\section*{Problem 1: The growth law}

A silicide layer of composition MSi$_n$ and thickness $x$ lies between silicon and a metal M. The model has four premises.
\begin{itemize}
\item One silicide phase grows, and neither silicon nor metal runs out.
\item Silicon is the moving species. It crosses the layer with diffusion coefficient $D$, and the metal atoms stay at rest in the silicide lattice.
\item The two interfaces hold the concentration of mobile silicon at fixed values that differ by $\Delta c>0$.
\item At each instant the silicon flux is the same at every depth of the layer, and each arriving silicon atom reacts at once at the metal side.
\end{itemize}
Let $\Omega$ be the silicide volume per formula unit. Find the differential equation for $x$ and solve it at constant temperature for the starting thickness $x_0$.

\subsection*{Solution}

A uniform flux with a uniform $D$ requires a linear concentration profile. Fick's first law then gives the number of silicon atoms crossing unit area per unit time,
\begin{equation}
J=\frac{D\,\Delta c}{x}.
\label{flux}
\end{equation}
One formula unit needs $n$ silicon atoms and adds the volume $\Omega$, so the layer thickens at the rate
\begin{equation}
\frac{dx}{dt}=\frac{\Omega J}{n}=\frac{\Omega D\,\Delta c}{n\,x}.
\label{rate}
\end{equation}
Multiplication by $2x$ turns the left side into the derivative of $x^2$:
\begin{equation}
\frac{d(x^2)}{dt}=K,\qquad K=\frac{2\Omega D\,\Delta c}{n}.
\label{parabolic}
\end{equation}
This equation defines the parabolic rate constant $K$ used in all later problems. At constant temperature $K$ is constant, and integration gives
\begin{equation}
x^2=x_0^2+Kt .
\label{isothermal}
\end{equation}

\section*{Problem 2: Replacing a temperature history by one time}

Now the temperature $T(t)$ varies during $0\le t\le t_f$, is uniform across the layer at each instant, and has the peak value $T_p$. Let $\Omega$ and $\Delta c$ be independent of temperature and let $D$ follow an Arrhenius law, so that
\begin{equation}
K(T)=K_0\,e^{-E/kT},
\label{arrhenius}
\end{equation}
with Boltzmann's constant $k$ and constants $K_0>0$, $E>0$. Here $E$ is the activation energy of $K$, the rate constant for the square of the thickness.

(a) An isothermal anneal at $T_p$ starts from the same $x_0$ and ends at the same thickness. How long does it last?

(b) How long does an isothermal anneal at another temperature $T_r$ last if it gives the same growth?

\subsection*{Solution}

(a) Equation \eqref{parabolic} holds at each instant with the momentary value of $K$. Its right side does not contain $x$, so it integrates directly:
\begin{equation}
x^2(t_f)-x_0^2=\int_0^{t_f}K\bigl(T(t)\bigr)\,dt .
\label{history}
\end{equation}
By \eqref{isothermal}, an isothermal anneal of length $t_{\mathrm{eq}}$ at $T_p$ gives $x^2-x_0^2=K(T_p)\,t_{\mathrm{eq}}$. Equating the two and dividing by $K(T_p)>0$ yields
\begin{equation}
t_{\mathrm{eq}}=\int_0^{t_f}\exp\!\left[-\frac{E}{k}\left(\frac{1}{T(t)}-\frac{1}{T_p}\right)\right]dt .
\label{teq}
\end{equation}
Neither $K_0$ nor $x_0$ appears. The equivalent time depends on the temperature history and on $E$.

(b) Equal growth requires $K(T_r)\,t_r=K(T_p)\,t_{\mathrm{eq}}$, hence
\begin{equation}
t_r=t_{\mathrm{eq}}\exp\!\left[\frac{E}{k}\left(\frac{1}{T_r}-\frac{1}{T_p}\right)\right].
\label{convert}
\end{equation}
For $T_r<T_p$ the exponent is positive, and the anneal at $T_r$ is the longer one.

\section*{Problem 3: One linear ramp}

The temperature rises from $T_0$ to $T_p$ at the constant rate $b>0$, with $0<T_0<T_p$. Define
\begin{equation}
\varepsilon=\frac{E}{kT_p},\qquad U=\varepsilon\left(\frac{T_p}{T_0}-1\right).
\label{defs}
\end{equation}

(a) Reduce the ramp's contribution $t_{\mathrm{ramp}}$ to \eqref{teq} to a dimensionless integral, and express that integral through $E_2(a)=\int_1^\infty e^{-av}v^{-2}\,dv$.

(b) Enclose the integral between bounds and find its limit for large $\varepsilon$ at fixed $T_0/T_p$.

\subsection*{Solution}

(a) On the ramp $dt=dT/b$, so
\begin{equation}
t_{\mathrm{ramp}}=\frac1b\int_{T_0}^{T_p}\exp\!\left[-\frac{E}{k}\left(\frac1T-\frac1{T_p}\right)\right]dT .
\label{ramp}
\end{equation}
Take the exponent as the new variable, $u=\varepsilon(T_p/T-1)$. It runs from $U$ at $T_0$ to $0$ at $T_p$, and
\begin{equation}
T=\frac{T_p}{1+u/\varepsilon},\qquad
dT=-\frac{T_p}{\varepsilon}\,\frac{du}{(1+u/\varepsilon)^2}.
\label{substitution}
\end{equation}
The minus sign reverses the limits. Since $T_p/\varepsilon=kT_p^2/E$,
\begin{equation}
t_{\mathrm{ramp}}=\frac{kT_p^2}{E\,b}\,G(U),\qquad
G(U)=\int_0^U\frac{e^{-u}}{(1+u/\varepsilon)^2}\,du .
\label{G}
\end{equation}
With $v=1+u/\varepsilon$ the integral runs from $v=1$ to $v=T_p/T_0$. Writing it as the integral from $1$ to infinity minus the part beyond $T_p/T_0$ gives
\begin{equation}
G(U)=\varepsilon e^{\varepsilon}\left[E_2(\varepsilon)-\frac{T_0}{T_p}\,E_2\!\left(\frac{\varepsilon T_p}{T_0}\right)\right].
\label{closed}
\end{equation}

(b) For $s>0$,
\begin{equation}
\begin{aligned}
(1+s)^2(1-2s)&=1-3s^2-2s^3<1,\\
(1+s)^2(1-2s+3s^2)&=1+4s^3+3s^4>1 .
\end{aligned}
\label{algebra}
\end{equation}
Division by $(1+s)^2$ shows that
\begin{equation}
1-2s<\frac{1}{(1+s)^2}<1-2s+3s^2 .
\label{sbounds}
\end{equation}
Put $s=u/\varepsilon$, multiply by $e^{-u}$ and integrate from $0$ to infinity. With $\int_0^\infty u^je^{-u}du=j!$, the integral over the full half-line lies between $1-2/\varepsilon$ and $1-2/\varepsilon+6/\varepsilon^2$. The part beyond $U$, which $G(U)$ lacks, is positive and smaller than $\int_U^\infty e^{-u}du=e^{-U}$. Therefore
\begin{equation}
1-\frac2\varepsilon-e^{-U}<G(U)<1-\frac2\varepsilon+\frac6{\varepsilon^2}.
\label{Gbounds}
\end{equation}
The integrand in \eqref{G} is below $e^{-u}$ for $u>0$, so $G(U)<1$ as well. At fixed $T_0/T_p<1$, $U$ grows in proportion to $\varepsilon$, and $e^{-U}$ vanishes faster than any power of $1/\varepsilon$. Hence $G(U)\to1$, and to leading order in $kT_p/E$
\begin{equation}
t_{\mathrm{ramp}}\simeq\frac{kT_p^2}{E\,b}.
\label{ramplead}
\end{equation}
The starting temperature has dropped out.

\section*{Problem 4: The part of the ramp that counts}

Let $T_m$ be the temperature at which $K$ has fallen to $e^{-m}K(T_p)$, with $0<m<U$. Find $T_m$, and show that more than the fraction $1-e^{-m}$ of the ramp's growth in $x^2$ takes place between $T_m$ and $T_p$.

\subsection*{Solution}

The variable $u$ of Problem 3 equals $\ln[K(T_p)/K(T)]$. Setting $u=m$ in \eqref{substitution} gives
\begin{equation}
T_m=\frac{T_p}{1+m\,kT_p/E}.
\label{Tm}
\end{equation}
The growth above $T_m$ is proportional to $G(m)$ and the growth below it to $G(U)-G(m)$. The factor $w(u)=(1+u/\varepsilon)^{-2}$ decreases with $u$. It exceeds $w(m)$ for $u<m$ and is smaller than $w(m)$ for $u>m$, so
\begin{equation}
G(m)>w(m)\,(1-e^{-m}),\qquad
G(U)-G(m)<w(m)\,(e^{-m}-e^{-U}).
\label{parts}
\end{equation}
Dividing the second inequality by the first removes $w(m)$:
\begin{equation}
\frac{G(U)}{G(m)}=1+\frac{G(U)-G(m)}{G(m)}<\frac{1-e^{-U}}{1-e^{-m}} .
\label{ratio}
\end{equation}
The reciprocal is
\begin{equation}
\frac{G(m)}{G(U)}>\frac{1-e^{-m}}{1-e^{-U}}>1-e^{-m}.
\label{fraction}
\end{equation}

\section*{Problem 5: The complete spike}

The layer is heated from $T_0$ to $T_p$ at the rate $b_1$, held at $T_p$ for the dwell time $t_d\ge0$, and cooled back to $T_0$ at the rate $b_2$. Both rates are positive magnitudes. Find the equivalent isothermal time at $T_p$ to leading order in $kT_p/E$, and bound the relative error.

\subsection*{Solution}

The integral \eqref{teq} splits into three parts. Heating contributes \eqref{G} with $b=b_1$. During the dwell the integrand equals 1, which contributes $t_d$. During cooling $dt=-dT/b_2$ while $T$ runs from $T_p$ down to $T_0$. Exchanging the limits cancels the minus sign and gives \eqref{G} with $b=b_2$. The sum is
\begin{equation}
t_{\mathrm{eq}}=t_d+\tau\,G(U),\qquad
\tau=\frac{kT_p^2}{E}\left(\frac1{b_1}+\frac1{b_2}\right).
\label{full}
\end{equation}
With $G(U)\to1$ the leading-order result is
\begin{equation}
\boxed{\,t_{\mathrm{eq}}\simeq t_d+\frac{kT_p^2}{E}\left(\frac1{b_1}+\frac1{b_2}\right)\,}
\label{main}
\end{equation}
Call the right side $t_1$. Since $G(U)<1$, $t_1$ overestimates the equivalent time. By \eqref{Gbounds} and $t_d\ge0$,
\begin{equation}
0<\frac{t_1-t_{\mathrm{eq}}}{t_1}=\frac{\tau\,[1-G(U)]}{t_d+\tau}\le1-G(U)<\frac{2kT_p}{E}+e^{-U}.
\label{error}
\end{equation}
Keeping the next term of $G(U)$ replaces $\tau$ by $\tau(1-2kT_p/E)$.

\section*{Problem 6: Lamp anneal of a titanium silicide}

A lamp anneal forms a titanium silicide layer between titanium and silicon. The layer is treated as a model system that obeys the premises of Problems 1 and 2, with an assumed activation energy $E=1.8$ eV and an assumed prefactor $K_0=0.03$ cm$^2$/s. The numerical results below belong to this model. The anneal is specified as follows.

\begin{center}
\begin{tabular}{ll}
Start and end temperature $T_0$ & 500 K\\
Peak temperature $T_p$ & 920 K\\
Heating rate $b_1$ & 150 K/s\\
Cooling rate $b_2$ & 75 K/s\\
Dwell time $t_d$ & 1 s\\
Silicide thickness at the start $x_0$ & 5 nm\\
Silicide thickness at which the titanium is used up & 60 nm
\end{tabular}
\end{center}

(a) Find the equivalent time at $T_p$ from \eqref{main}.

(b) Find the final thickness and check that titanium remains.

(c) Compare with the full integral \eqref{teq}.

(d) Above which temperature does more than the fraction $1-e^{-3}$ of each ramp's growth take place?

(e) How long would an isothermal anneal at 850 K have to last for the same growth?

(f) The cooling rate drops to 50 K/s. Which dwell time restores the growth to leading order?

\subsection*{Solution}

(a) The ratio of activation energy to thermal energy at the peak is $\varepsilon=22.7$. The temperature scale of the ramps is
\begin{equation}
\frac{kT_p^2}{E}=40.5\ \mathrm{K}.
\label{scale}
\end{equation}
Division by the two rates gives 0.270 s for heating and 0.540 s for cooling. Together with the dwell,
\begin{equation}
t_1=1.81\ \mathrm{s}.
\label{t1}
\end{equation}

(b) At the peak, \eqref{arrhenius} gives $K(T_p)=414$ nm$^2$/s. From \eqref{isothermal},
\begin{equation}
x=\sqrt{x_0^2+K(T_p)\,t_1}=27.8\ \mathrm{nm}.
\label{xfinal}
\end{equation}
This is below 60 nm, so titanium remains and the first premise of Problem 1 is met.

(c) Numerical integration of \eqref{teq} over the heating, dwell and cooling periods gives
\begin{equation}
t_{\mathrm{eq}}=1.747\ \mathrm{s},\qquad x=27.3\ \mathrm{nm}.
\label{numeric}
\end{equation}
The leading-order time is too long by 3.5\% of its own value, within the bound of 8.8\% from \eqref{error}. With the next term included, the time is 1.739 s.

The leading-order time lies above the full integral over the whole plotted range of activation energies, and the gap narrows as $E$ increases, while the next term brings the estimate much closer to the full integral. The equivalent time at $T_p$ is plotted against $E$ for $T_0=500$ K, $T_p=920$ K, $b_1=150$ K/s, $b_2=75$ K/s and $t_d=1$ s, with the vertical line at the assumed $E=1.8$ eV.

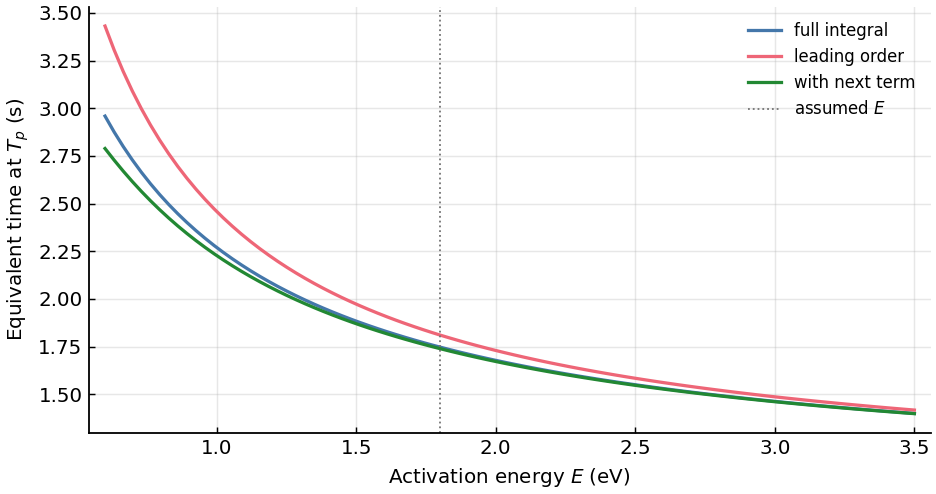

(d) Equation \eqref{Tm} with $m=3$ gives
\begin{equation}
T_3=813\ \mathrm{K}.
\label{T3}
\end{equation}
By \eqref{fraction}, more than 95.0\% of each ramp's growth in $x^2$ lies between $T_3$ and the peak. Evaluation of $G(3)/G(U)$ gives 96.1\%.

(e) Equation \eqref{convert} with $t_1$ as the equivalent time gives
\begin{equation}
t_r=11.7\ \mathrm{s}.
\label{trf}
\end{equation}

(f) Let $b_2'$ be the new cooling rate and $t_d'$ the new dwell time. The peak temperature is unchanged, so equal growth means equal equivalent time. Equating \eqref{main} for the two anneals, the heating terms cancel and
\begin{equation}
t_d'=t_d-\frac{kT_p^2}{E}\left(\frac1{b_2'}-\frac1{b_2}\right)=0.730\ \mathrm{s}.
\label{newdwell}
\end{equation}
The result is positive, so a shorter dwell can make up for the slower cooling.